\section*{The quantum Zeno limit under repeated projections}

\paragraph{What is assumed.}
A system is prepared at time zero in a normalised state $|\psi\rangle$. We write $u$ for the running time and $t$ for the total duration. The argument rests on three premises.

(i) Between measurements the system evolves with $U(u)=e^{-iHu/\hbar}$, where $H$ is self-adjoint and independent of time.

(ii) The energy has a finite, nonzero variance in $|\psi\rangle$. Let $\mu$ be the probability distribution of $\omega=E/\hbar$ in this state, discrete or continuous, with mean $\bar\omega$. Its central moments $m_k$ and the Zeno time $\tau_Z$ are defined by
\begin{equation}\label{eq:moments}
m_k=\int(\omega-\bar\omega)^k\,d\mu(\omega),\qquad
\tau_Z=\frac{1}{\sqrt{m_2}}=\frac{\hbar}{\sqrt{\langle H^2\rangle-\langle H\rangle^2}} .
\end{equation}

(iii) At the times $\tau,2\tau,\dots,N\tau=t$ an instantaneous measurement is made with the projectors $\Pi=|\psi\rangle\langle\psi|$ (``yes'') and $Q=1-\Pi$ (``no''). On a normalised state $|\phi\rangle$ the answer yes has probability $\|\Pi\phi\|^2$ and leaves the state $\Pi|\phi\rangle/\|\Pi\phi\|$, and likewise for no with $Q$. The measurement at time $t$ counts as one of the $N$.

\paragraph{Why the survival probability has no linear term.}
Without measurements, the spectral theorem gives the survival amplitude
\begin{equation}\label{eq:amp}
A(u)=\langle\psi|U(u)|\psi\rangle=\int e^{-i\omega u}\,d\mu(\omega).
\end{equation}
The survival probability $P=|A|^2$ is a double integral of $e^{-i(\omega-\omega')u}$. The imaginary part of this integrand changes sign when $\omega$ and $\omega'$ are exchanged, so it integrates to zero:
\begin{equation}\label{eq:double}
P(u)=\iint\cos(\delta u)\,d\mu(\omega)\,d\mu(\omega'),\qquad \delta=\omega-\omega' .
\end{equation}
Write $\delta=(\omega-\bar\omega)-(\omega'-\bar\omega)$ and square. The cross term integrates to zero because $m_1=0$, so the mean of $\delta^2$ is $2m_2$. The inequality $0\le 1-\cos x\le x^2/2$ then gives, for every $u$,
\begin{equation}\label{eq:bound}
0\le 1-P(u)\le \frac{u^2}{\tau_Z^2}.
\end{equation}
The function $[1-\cos(\delta u)]/u^2$ tends to $\delta^2/2$ as $u\to0$ and is bounded by that same integrable function. By dominated convergence the limit may be taken under the integrals:
\begin{equation}\label{eq:short}
P(u)=1-\frac{u^2}{\tau_Z^2}+o(u^2).
\end{equation}
No power series of $U$ has been used, and no moment beyond the second.

\paragraph{Why the probabilities multiply.}
Let $P_N(t)$ be the probability that all $N$ answers are yes. It is the product of the conditional probabilities of the single answers. Each of these cancels the squared normalisation factor introduced by the corresponding collapse, so $P_N$ is the squared norm of the unnormalised vector $[\Pi U(\tau)]^N|\psi\rangle$. Since $\Pi$ has rank one, $\Pi U(\tau)|\psi\rangle=A(\tau)|\psi\rangle$: each yes restores the initial state up to a phase. Applying this $N$ times gives
\begin{equation}\label{eq:product}
P_N(t)=\bigl\|[\Pi U(\tau)]^N\psi\bigr\|^2=|A(\tau)|^{2N}=\bigl[P(t/N)\bigr]^N .
\end{equation}

\paragraph{The limit follows from an inequality.}
Put $q=1-P(\tau)$, which lies between 0 and 1. Bernoulli's inequality states that $(1-q)^N\ge1-Nq$, and \eqref{eq:bound} gives $q\le t^2/(N\tau_Z)^2$. Hence, for every $N$,
\begin{equation}\label{eq:zeno}
1-\frac{t^2}{N\tau_Z^2}\le P_N(t)\le1,
\qquad\text{so that}\qquad
\lim_{N\to\infty}P_N(t)=1
\end{equation}
at fixed $t$. This is the quantum Zeno limit. The number of intervals grows as $N$, while the loss in each is bounded by a constant times $1/N^2$.

\paragraph{Where the exponential and its rate come from.}
For $\tau<\tau_Z$, \eqref{eq:bound} ensures $P(\tau)>0$, and we can define an effective rate $\gamma$ by
\begin{equation}\label{eq:rate}
\gamma(\tau)=-\frac{\ln P(\tau)}{\tau},\qquad P_N(t)=e^{-\gamma(\tau)\,t}\quad(t=N\tau).
\end{equation}
The second equation is \eqref{eq:product} rewritten. At fixed spacing the decay is therefore exponential on the grid of measurement times, whatever the shape of $P$ between them. Inserting \eqref{eq:short} and using $-\ln(1-q)=q+O(q^2)$ gives the leading behaviour for $\tau\to0$:
\begin{equation}\label{eq:leading}
\gamma(\tau)\simeq\frac{\tau}{\tau_Z^2},\qquad
P_N(t)\simeq\exp\!\left(-\frac{t^2}{N\tau_Z^2}\right).
\end{equation}
The exponent is quadratic in $t$ at fixed $N$ and linear in $t$ at fixed $\tau$. The order of limits matters: at fixed $\tau$ with $P(\tau)<1$, \eqref{eq:product} tends to zero as $t\to\infty$, whereas \eqref{eq:zeno} holds $t$ fixed and sends $\tau$ to zero.

\paragraph{What the approximate sign leaves out.}
For this step assume in addition that $m_4$ is finite. Expanding the fourth power of $\delta$ and using $m_1=0$ shows that the mean of $\delta^4$ is $2m_4+6m_2^2$. Since $0\le\cos x-1+x^2/2\le x^4/24$, dominated convergence applies to \eqref{eq:double} once more:
\begin{equation}
P(\tau)=1-m_2\tau^2+\frac{m_4+3m_2^2}{12}\,\tau^4+o(\tau^4).
\end{equation}
In $\ln(1-q)=-q-q^2/2+O(q^3)$ the second term contributes $-m_2^2\tau^4/2$. Collecting powers and dividing by $-\tau$ gives
\begin{equation}\label{eq:next}
\gamma(\tau)=\frac{\tau}{\tau_Z^2}-\frac{m_4-3m_2^2}{12}\,\tau^3+o(\tau^3).
\end{equation}
At fixed $t$, the correction to the exponent in \eqref{eq:leading} is thus of order $N^{-3}$.

\paragraph{Why premise (ii) cannot simply be dropped.}
Take the Lorentzian distribution of centre $\omega_c$ and full width $\Gamma$,
\begin{equation}
d\mu=\frac{\Gamma}{2\pi}\,\frac{d\omega}{(\omega-\omega_c)^2+\Gamma^2/4},
\end{equation}
whose second moment diverges. For $u>0$ close the contour of \eqref{eq:amp} in the lower half plane. The pole at $\omega_c-i\Gamma/2$ gives $A(u)=e^{-i\omega_cu-\Gamma u/2}$, so $P(u)=e^{-\Gamma u}$. Then \eqref{eq:product} gives $P_N(t)=e^{-\Gamma t}$ for every $N$: the measurements leave this decay unchanged.

\paragraph{How a driven spin meets premise (i).}
Consider two levels $|0\rangle$ and $|1\rangle$, separated by $\hbar\omega_0$, with Pauli matrices defined so that $\sigma_z=|0\rangle\langle0|-|1\rangle\langle1|$. Take a resonant rotating drive of Rabi angular frequency $\Omega$,
\begin{equation}
H_{\rm lab}(u)=-\frac{\hbar\omega_0}{2}\sigma_z+\frac{\hbar\Omega}{2}\bigl(\sigma_x\cos\omega_0u-\sigma_y\sin\omega_0u\bigr).
\end{equation}
Write the laboratory state as $V|\phi\rangle$ with $V=e^{i\omega_0u\sigma_z/2}$. The bracket above equals $V\sigma_xV^\dagger$, so $|\phi\rangle$ evolves with the constant Hamiltonian
\begin{equation}
H=V^\dagger H_{\rm lab}V-i\hbar V^\dagger\frac{dV}{du}=\frac{\hbar\Omega}{2}\sigma_x .
\end{equation}
Choose $|\psi\rangle=|0\rangle$. The projectors $\Pi=|0\rangle\langle0|$ and $Q=|1\rangle\langle1|$ commute with $V$, so the measurement is the same in both frames. From $\sigma_x^2=1$ it follows that
\begin{equation}\label{eq:rotation}
U(\tau)=\cos\frac{\theta}{2}-i\sigma_x\sin\frac{\theta}{2},\qquad
P(\tau)=\cos^2\frac{\theta}{2},\qquad \theta=\Omega\tau .
\end{equation}
The frequencies $\pm\Omega/2$ have equal weight in $|0\rangle$. Hence $m_2=\Omega^2/4$, $m_4=m_2^2$ and $\tau_Z=2/\Omega$, and \eqref{eq:next} becomes
\begin{equation}\label{eq:spinrate}
\gamma(\tau)=\frac{\tau}{\tau_Z^2}\left[1+\frac{\tau^2}{6\tau_Z^2}+o(\tau^2)\right].
\end{equation}
A $\pi$ pulse has $t=\pi/\Omega$ and, if uninterrupted, takes $|0\rangle$ to $|1\rangle$ with probability one. With $N$ projections $\theta=\pi/N$ and $t^2/\tau_Z^2=\pi^2/4$, so that
\begin{equation}\label{eq:selective}
P_N=\cos^{2N}\frac{\pi}{2N}\simeq e^{-\pi^2/(4N)}\qquad(N\gg1).
\end{equation}

\paragraph{What changes when the answers are not kept.}
A non-selective measurement averages the two collapsed states with their probabilities, which replaces the density operator $\rho$ by $\Pi\rho\Pi+Q\rho Q$. Write $\rho=(1+x\sigma_x+y\sigma_y+z\sigma_z)/2$. The measurement deletes the off-diagonal elements, so it sets $x=y=0$ and keeps $z$. The evolution $\rho\to U\rho U^\dagger$ with \eqref{eq:rotation} keeps $x$ and rotates the other components:
\begin{equation}\label{eq:bloch}
y\to y\cos\theta-z\sin\theta,\qquad z\to y\sin\theta+z\cos\theta .
\end{equation}
Every interval starts with $y=0$, so every cycle multiplies $z$ by $\cos\theta$. Starting from $z_0=1$ we obtain $z_N=\cos^N\theta$. The final population of $|1\rangle$ is $(1-z_N)/2$, and the transition probability for the $\pi$ pulse is
\begin{equation}\label{eq:nonselective}
p_N=\frac12\left[1-\cos^N\frac{\pi}{N}\right].
\end{equation}
This gives $p_1=1$ and $p_2=1/2$. For large $N$ we have $N\ln\cos(\pi/N)=-\pi^2/(2N)+O(N^{-3})$, and expanding the exponential of this expression yields
\begin{equation}\label{eq:pasym}
p_N=\frac{\pi^2}{4N}-\frac{\pi^4}{16N^2}+O(N^{-3}).
\end{equation}
The transition is suppressed as $N\to\infty$ although no outcome has been selected.

\paragraph{Why $p_N$ is not $1-P_N$.}
After each measurement the spin is in $|0\rangle$ or $|1\rangle$. By \eqref{eq:rotation}, the next answer differs from the last with probability $q=\sin^2(\theta/2)$ in either case, so the number $j$ of flips is binomially distributed. The event counted by $P_N$ is $j=0$, while the spin ends in $|1\rangle$ whenever $j$ is odd. Subtracting the binomial expansion of $[(1-q)-q]^N$ from that of $[(1-q)+q]^N$ leaves twice the odd terms:
\begin{equation}
\sum_{j\ \rm odd}\binom{N}{j}q^j(1-q)^{N-j}=\frac{1-(1-2q)^N}{2}.
\end{equation}
Since $1-2q=\cos\theta$, this reproduces \eqref{eq:nonselective}. The difference $1-P_N-p_N$ is the probability of an even, nonzero number of flips, that is, of leaving $|0\rangle$ and being back at the end. Expanding \eqref{eq:selective} gives $1-P_N=\pi^2/(4N)-\pi^4/(32N^2)+O(N^{-3})$, and with \eqref{eq:pasym}
\begin{equation}\label{eq:return}
1-P_N-p_N=\frac{\pi^4}{32N^2}+O(N^{-3}).
\end{equation}

\paragraph{How a light pulse can act as the measurement.}
Assume the following model of optical readout. A pulse leaves the spin populations unchanged. If the spin is in $|0\rangle$, it puts an initially empty field mode into a coherent state $|\alpha\rangle$ of mean photon number $\bar n=|\alpha|^2>0$; if the spin is in $|1\rangle$, the mode stays empty:
\begin{equation}
(a|0\rangle+b|1\rangle)|{\rm vac}\rangle\to a|0\rangle|\alpha\rangle+b|1\rangle|{\rm vac}\rangle .
\end{equation}
Each pulse uses a fresh mode. The drive is off during the pulses, so the spin does not rotate then, and $t$ denotes the driven time.

Tracing out the mode keeps $z$ and multiplies $x$ and $y$ by the overlap $\eta=\langle{\rm vac}|\alpha\rangle=e^{-\bar n/2}$. The non-selective projection is recovered as $\bar n\to\infty$, whether or not the photons are detected. For finite $\bar n$, combining this step with \eqref{eq:bloch} gives
\begin{equation}\label{eq:map}
\begin{pmatrix}y_{k+1}\\ z_{k+1}\end{pmatrix}
=\begin{pmatrix}\eta\cos\theta&-\eta\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}
\begin{pmatrix}y_k\\ z_k\end{pmatrix},\qquad y_0=0,\quad z_0=1 .
\end{equation}
Because $|z_k|\le1$ and $|\sin\theta|\le\theta$, the first row gives $|y_{k+1}|\le\eta(|y_k|+\theta)$, and by induction $|y_k|\le\eta\theta/(1-\eta)$. The second row then gives
\begin{equation}
|z_{k+1}-z_k|\le\frac{\eta\,\theta^2}{1-\eta}+\frac{\theta^2}{2}=\frac{\theta^2}{2}\,\frac{1+\eta}{1-\eta}.
\end{equation}
Adding $N$ such steps with $\theta=\pi/N$ bounds the transition probability:
\begin{equation}\label{eq:weak}
p_N^{(\eta)}=\frac{1-z_N}{2}\le B_N=\frac{\pi^2}{4N}\coth\frac{\bar n}{4}.
\end{equation}
In this model the Zeno limit therefore holds for any fixed $\bar n>0$.

\paragraph{Numbers for a model NV centre.}
Represent the electron spin of a nitrogen-vacancy (NV) centre in diamond by the two driven levels above, read out by the model pulses, with no further levels and no other relaxation. Assume a Rabi frequency $\Omega/2\pi$ of 1 MHz and a mean of $\bar n$ = 4 photons per pulse. The results are those of this model. The $\pi$ pulse lasts 500 ns, the Zeno time is 318 ns, and the overlap $\eta$ is 0.135.

In the table, $P_N$ and $p_N$ refer to ideal projections and follow from \eqref{eq:selective} and \eqref{eq:nonselective}. The last two columns refer to the light pulses and follow from \eqref{eq:map} and \eqref{eq:weak}.

\begin{center}
\begin{tabular}{rcccccc}
\hline
$N$ & $\tau$ (ns) & $P_N$ & $e^{-\pi^2/(4N)}$ & $p_N$ & $p_N^{(\eta)}$ & $B_N$\\
\hline
4 & 125.00 & 0.5308 & 0.5396 & 0.3750 & 0.4284 & 0.8099\\
8 & 62.50 & 0.7331 & 0.7346 & 0.2346 & 0.2808 & 0.4050\\
16 & 31.25 & 0.8569 & 0.8571 & 0.1334 & 0.1659 & 0.2025\\
32 & 15.62 & 0.9258 & 0.9258 & 0.0716 & 0.0912 & 0.1012\\
\hline
\end{tabular}
\end{center}

In each row $p_N^{(\eta)}$ lies above $p_N$ and below $B_N$. For $N=16$ the rate \eqref{eq:rate} is 308.9 ms$^{-1}$, against $\tau/\tau_Z^2$ = 308.4 ms$^{-1}$; the excess of 0.16\,\% agrees with the term $\tau^2/(6\tau_Z^2)$ of \eqref{eq:spinrate}. With these 16 ideal projections the spin is found in $|0\rangle$ every time with probability 0.8569, leaves and is back at the end with probability 0.0097, and completes the transition with probability 0.1334.

The transition probability $p_N$ and the probability $1-P_N$ of at least one answer no, distinct for few projections, merge into the same line $\pi^2/(4N)$ as $N$ grows. The figure shows this for the $\pi$ pulse on logarithmic axes, with the formulas drawn as continuous curves through integer $N$. The points are the tabulated $p_N^{(\eta)}$ for light pulses with $\bar n$ = 4: they lie above $p_N$ and approach from below the bound $B_N$, which also falls as $1/N$ but is larger than $\pi^2/(4N)$ by the factor $\coth(\bar n/4)$ = 1.31.

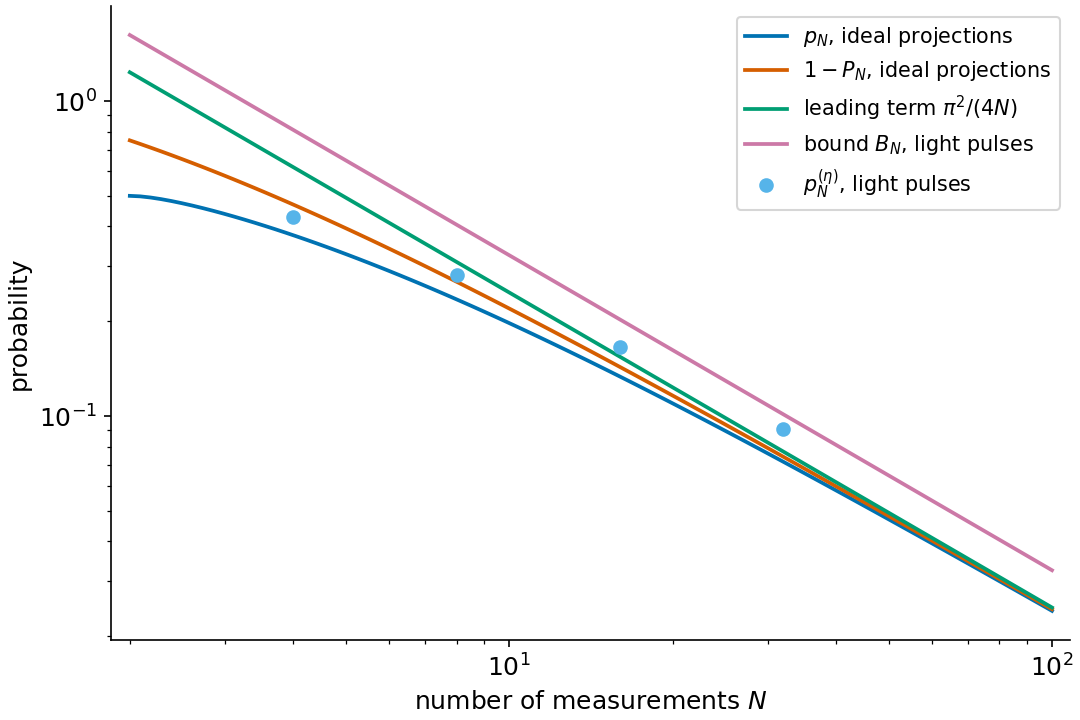

